# The cold-gas assumption in a variational critical donor density

**Student:** You say that, in your model of Sn donors in In₂O₃, the exponential trial state stops binding at the critical density $n_0$ with $n_0^{1/3}a=\pi/[4(3\pi^2)^{1/3}]$. There is no temperature in that. Where did it go?

**Lecturer:** Into the screening. Take an isotropic parabolic band with mass $m$, spin degeneracy two, permittivity $\varepsilon$, and one free electron per donor. Let $a=4\pi\varepsilon\hbar^2/(me^2)$ and $R=\hbar^2/(2ma^2)$. The donor potential energy is $-e^2e^{-qr}/(4\pi\varepsilon r)$. For the trial state $e^{-xr/a}$, with $s=qa$,

$$\frac{E}{R}=x^2-\frac{8x^3}{(2x+s)^2}.$$

Binding, $E<0$, needs $(2x+s)^2<8x$. But $(2x+s)^2=(2x-s)^2+8xs\ge 8xs$, with equality at $2x=s$. So some $x$ binds if and only if $qa<1$.

**Student:** Still no temperature.

**Lecturer:** It enters through Thomas-Fermi screening, $q^2=(e^2/\varepsilon)\,\partial n/\partial\mu$. At $T=0$, $\partial n/\partial\mu=3n/(2E_F)$, so $q^2a^2=4k_Fa/\pi$ with $k_F=(3\pi^2n)^{1/3}$. Setting this to 1 gives $k_Fa=\pi/4$, hence $n_0^{1/3}a=0.254$.

**Student:** Then warm the gas. Doesn't $\mu$ move too?

**Lecturer:** It does, because $n$ is held fixed. With $t=k_BT/E_F\ll1$, the Sommerfeld expansion gives, to order $t^2$,

$$\mu=E_F\left(1-\frac{\pi^2}{12}t^2\right),\qquad \frac{\partial n}{\partial\mu}\propto\sqrt{\mu}\left(1-\frac{\pi^2}{24}t^2\right).$$

The shift of $\mu$ contributes another $-\pi^2t^2/24$ through $\sqrt\mu$. Together,

$$q^2a^2=\frac{4k_Fa}{\pi}\left(1-\frac{\pi^2}{12}t^2\right).$$

Screening weakens, so $k_F$ at the threshold must rise by the factor $1+\pi^2t_0^2/12$. Cubing,

$$\frac{n_c(T)}{n_0}=1+\frac{\pi^2}{4}t_0^2+O(t_0^4),\qquad t_0=\frac{16\,k_BT}{\pi^2R},$$

since $E_F=\pi^2R/16$ at $n_0$.

**Student:** How much is that in In₂O₃:Sn?

**Lecturer:** Take a model of it with assumed mass $m=0.3\,m_e$ and assumed relative permittivity 9, both independent of temperature. Then $a=1.59$ nm, $R=50.4$ meV and $n_0=4.09 \times 10^{18}$ cm⁻³. At 77 K, $t_0=0.213$ and the first correction raises the critical density by 11.2 %.

**Student:** You dropped $t_0^4$. Why should I trust that?

**Lecturer:** Check it without expanding. Let $\tau=k_BT/R$, $\eta=\mu/(k_BT)$ and

$$F_j(\eta)=\frac{1}{\Gamma(j+1)}\int_0^\infty\frac{u^j\,du}{e^{u-\eta}+1}.$$

The threshold and its density are

$$2\sqrt{\frac{\tau}{\pi}}\,F_{-1/2}(\eta)=1,\qquad n_ca^3=\frac{\tau^{3/2}}{4\pi^{3/2}}F_{1/2}(\eta).$$

Solve the first for $\eta$ and insert it in the second:

| $T$ (K) | First correction (%) | Full shift (%) |
|---|---|---|
| 77 | 11.2 | 12.3 |
| 300 | 171 | 113 |

**Student:** So at 300 K your "correction" is larger than the thing it corrects.

**Lecturer:** Yes. There $t_0=0.832$, which violates $t_0\ll1$, and the first term overshoots the full shift. At that temperature, use the two Fermi integrals. In this model the cold-gas formula puts the donor density at which the trial state stops binding too low at both temperatures.

The reduced temperature $t_0$ is varied in the plot of $n_c/n_0$, with the two temperatures marked for the assumed $m=0.3\,m_e$ and relative permittivity 9. The first correction stays close to the points from the Fermi integrals near 77 K, but runs well above them near 300 K. The points themselves lie above the cold-gas line throughout.

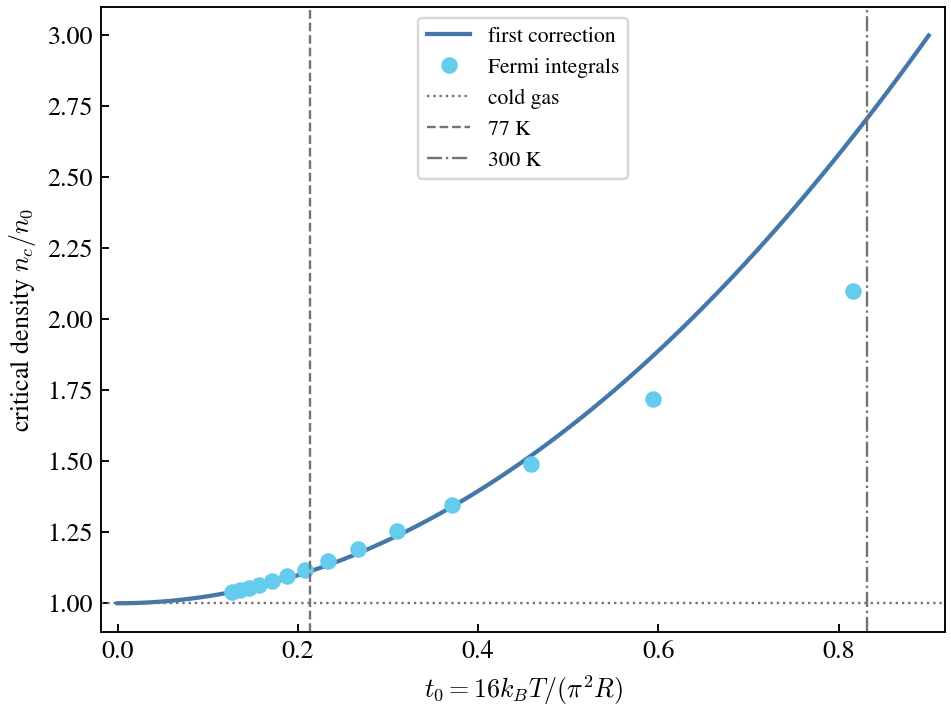

